Spreading time of a model Sn–Ti active solder on alumina

A drop of molten tin with dissolved titanium sits on alumina. Titanium reacts at the triple line and leaves a solid product that the liquid wets. The line can then advance no faster than titanium reaches it through the thin liquid wedge at the drop's edge. This page derives the resulting fourth-power law and uses it to find a spreading time. The material parameters are assumed, so the numerical results belong to the model.

PROBLEM

A drop of volume V = 0.3 mm³ has a circular base of radius R₀ = 1.0 mm at t = 0. The temperature is constant. The mixed liquid initially holds C₀ = 600 mol/m³ of titanium.

Assumed model parameters:

• diffusivity of titanium in the liquid: D = 2 × 10⁻⁹ m²/s
• titanium concentration in the liquid at the reaction site: Cₑ = 100 mol/m³
• thickness of the product layer: δ = 40 nm
• titanium per volume of product: n = 5 × 10⁴ mol/m³
• inner radius of the diffusion wedge, where C = Cₑ: a = 0.5 µm
• outer radius of the diffusion wedge, where C = C₀: b = 10 µm

Find:

(a) the coefficient K in dR/dt = Kθ, where θ is the contact angle in radians;
(b) the law R(t), and the time t₁ at which R reaches R₁ = 1.5 mm;
(c) the contact angle and the line speed at the start and at t₁;
(d) the radius at 2t₁, and the slope of ln R against ln t at t₁;
(e) the time to reach R₁ if the initial titanium concentration is 850 mol/m³ and all else is unchanged;
(f) how far the loss of titanium from the liquid lengthens the time found in (b).

PREMISES

1. The drop is a spherical cap of fixed volume. Gravity and the liquid volume taken up by the product are left out.
2. The liquid does not pass the edge of the product, and it follows that edge without delay.
3. Product forms at the triple line with fixed thickness δ and does not thicken behind it.
4. Beyond the distance b from the line the liquid is well mixed. In parts (a) to (e) its concentration stays at its initial value.
5. Within the wedge the concentration depends only on the distance r from the line, and its profile is quasi-steady.

SOLUTION

(a) Titanium supply through the wedge

Take a frame that moves with the triple line. Near the line the liquid fills a wedge of angle θ. Per unit length of line, an arc at distance r has area θr. The wedge keeps its shape in this frame, so no net liquid volume crosses the arc. Since C is the same all along the arc, the flow carries no net titanium across it either. Diffusion alone supplies the line.

Let q be the amount of titanium that reaches the line per unit length and time, counted positive towards the line. Fick's law gives

q = D θ r dC/dr.

In a quasi-steady profile q is the same at every r. Separate the variables and integrate from a to b:

q ∫ dr/r = D θ ∫ dC
q ln(b/a) = D θ (C₀ − Cₑ)
q = D θ (C₀ − Cₑ) / ln(b/a).

When the line advances by dR, each unit length of it gains a product volume δ dR, which contains n δ dR of titanium. The balance is therefore

n δ dR/dt = q.

Hence

dR/dt = K θ, with K = D (C₀ − Cₑ) / [n δ ln(b/a)].

K is proportional to the diffusivity and to the supersaturation C₀ − Cₑ. Its unit follows from (m²/s)(mol/m³) / [(mol/m³) m] = m/s.

The numbers are

C₀ − Cₑ = 500 mol/m³
n δ = 0.00200 mol/m²
ln(b/a) = 3.00
K = 1.67 × 10⁻⁴ m/s = 167 µm/s.

(b) From the line speed to R(t)

A spherical cap with base radius R and height H has the volume

V = πH(3R² + H²)/6.

Its sphere has radius R/sin θ, so H = (R/sin θ)(1 − cos θ) = R tan(θ/2). For small θ, tan(θ/2) = θ/2 + θ³/24 + …, and the volume becomes

V = (πR³θ/4)(1 + θ²/6 + …).

The thin-cap form keeps the leading term:

V = πR³θ/4, so θ = (4/π)V/R³.

Put this angle into the speed law:

dR/dt = 4KV/(πR³)
R³ dR = (4KV/π) dt.

Integration from R₀ at t = 0 to R at t gives (R⁴ − R₀⁴)/4 = 4KVt/π, or

R⁴ − R₀⁴ = 16KVt/π.

The unit of the right side is (m/s)(m³)(s) = m⁴, as required. A plot of R⁴ − R₀⁴ against t is a straight line through the origin with slope

16KV/π = 0.255 mm⁴/s.

For the target radius,

R₁⁴ − R₀⁴ = 4.06 mm⁴
t₁ = π(R₁⁴ − R₀⁴)/(16KV) = 15.9 s.

(c) Angle and speed

With θ = (4/π)V/R³ and dR/dt = Kθ:

At R₀: θ = 0.382 rad = 21.9°, dR/dt = 63.8 µm/s.
At R₁: θ = 0.113 rad = 6.48°, dR/dt = 18.9 µm/s.

Both quantities fall as R⁻³. As the drop spreads, its wedge becomes narrower and passes less titanium to the line. This geometric feedback slows the spreading although K is constant.

(d) Later radius and logarithmic slope

At twice the time, R⁴ − R₀⁴ is twice as large. Therefore

R(2t₁) = (2R₁⁴ − R₀⁴)^(1/4) = 1.74 mm.

The first interval t₁ adds 0.500 mm to the radius and the second adds 0.238 mm.

For the logarithmic slope, differentiate the law:

d ln R/d ln t = (t/R) dR/dt = 4KVt/(πR⁴) = (1/4)[1 − (R₀/R)⁴].

At R₁ this slope is 0.201. It approaches 1/4 when R becomes much larger than R₀. At finite R, the initial radius makes the slope smaller than 1/4. A test of the law on data with a known R₀ should therefore plot R⁴ − R₀⁴ against t, where the predicted line is straight from the start.

(e) More titanium in the liquid

At fixed volume and fixed radii, t₁ is proportional to 1/K and so to 1/(C₀ − Cₑ). The new supersaturation is 750 mol/m³, and the new time is

t₁ × (500 mol/m³)/(750 mol/m³) = 10.6 s.

The ratio contains the supersaturations. The ratio of the total concentrations would give 11.2 s, which is wrong because the part Cₑ does not drive diffusion.

Both curves of R against t flatten as the drop spreads, one for C₀ = 600 mol/m³ and the other for 850 mol/m³. They follow the fourth-power law with constant K, at V = 0.3 mm³, R₀ = 1.0 mm and the same values of all other model parameters. The drop with more titanium crosses the marked radius R₁ first, at 10.6 s instead of 15.9 s.

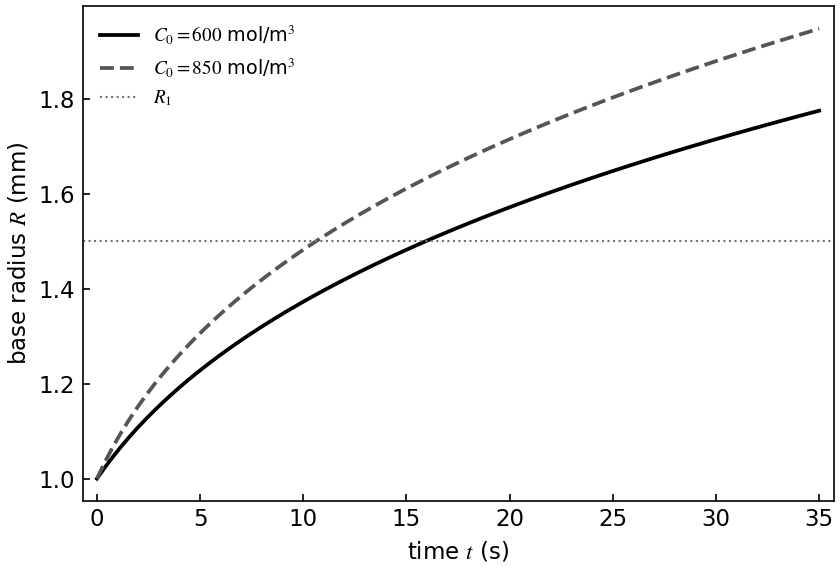

(f) Titanium budget

Growth of the base from R₀ to R puts the amount π(R² − R₀²)nδ of titanium into the product. Assign this loss to the whole drop volume. The concentration of the mixed liquid is then

C(R) = C₀ − π(R² − R₀²)nδ/V.

At R₁ the supersaturation has dropped by the fraction

f = π(R₁² − R₀²)nδ/[V(C₀ − Cₑ)] = 5.24 %.

K drops by the same fraction, since it is proportional to the supersaturation. With K(R) in place of the constant K, the spreading time is

t = (π/4) ∫ R³ dR/[V K(R)], taken from R₀ to R₁,

which gives 16.4 s. The loss of titanium lengthens the time by 3.1 %.

This result can be bracketed without the integral. K(R) lies between K and (1 − f)K, so the time must lie between t₁ = 15.9 s and t₁/(1 − f) = 16.8 s.

CHECKS OF THE PREMISES

Thin cap. The full cap volume, with dR/dt = Kθ and constant K, gives a spreading time of 16.0 s. This is 0.66 % longer than t₁. The sign follows from the factor 1 + θ²/6: at given V and R the full cap has a slightly smaller angle, and hence a slower line.

Straight wedge. The thin cap has the height profile (θ/2R)(R² − x²) at distance x from its axis, so its surface slope at x = R − b is θ(1 − b/R). The slope changes across the wedge by the fraction b/R, which is at most b/R₀ = 1.0 %.

Quasi-steady profile. Diffusion over the distance b takes a time of order b²/D = 0.050 s. Since θ falls as R⁻³, the angle changes on the time scale R/(3 dR/dt) = πR⁴/(12KV). This is shortest at the start, where it is 5.23 s. The profile therefore adjusts much faster than the angle changes.

Uniform concentration along an arc. Diffusion across the wedge at r = b takes a time of order (θb)²/D. Liquid moving at the line speed covers the distance b in b/(dR/dt). The ratio of the first time to the second is θ²b(dR/dt)/D. It is largest at the start, where it equals 0.047.

RESULT

Under the stated premises the drop obeys

R⁴ − R₀⁴ = 16KVt/π, K = D(C₀ − Cₑ)/[nδ ln(b/a)].

The model drop spreads from 1.0 mm to 1.5 mm in 15.9 s at constant K, and in 16.4 s when the titanium budget is included.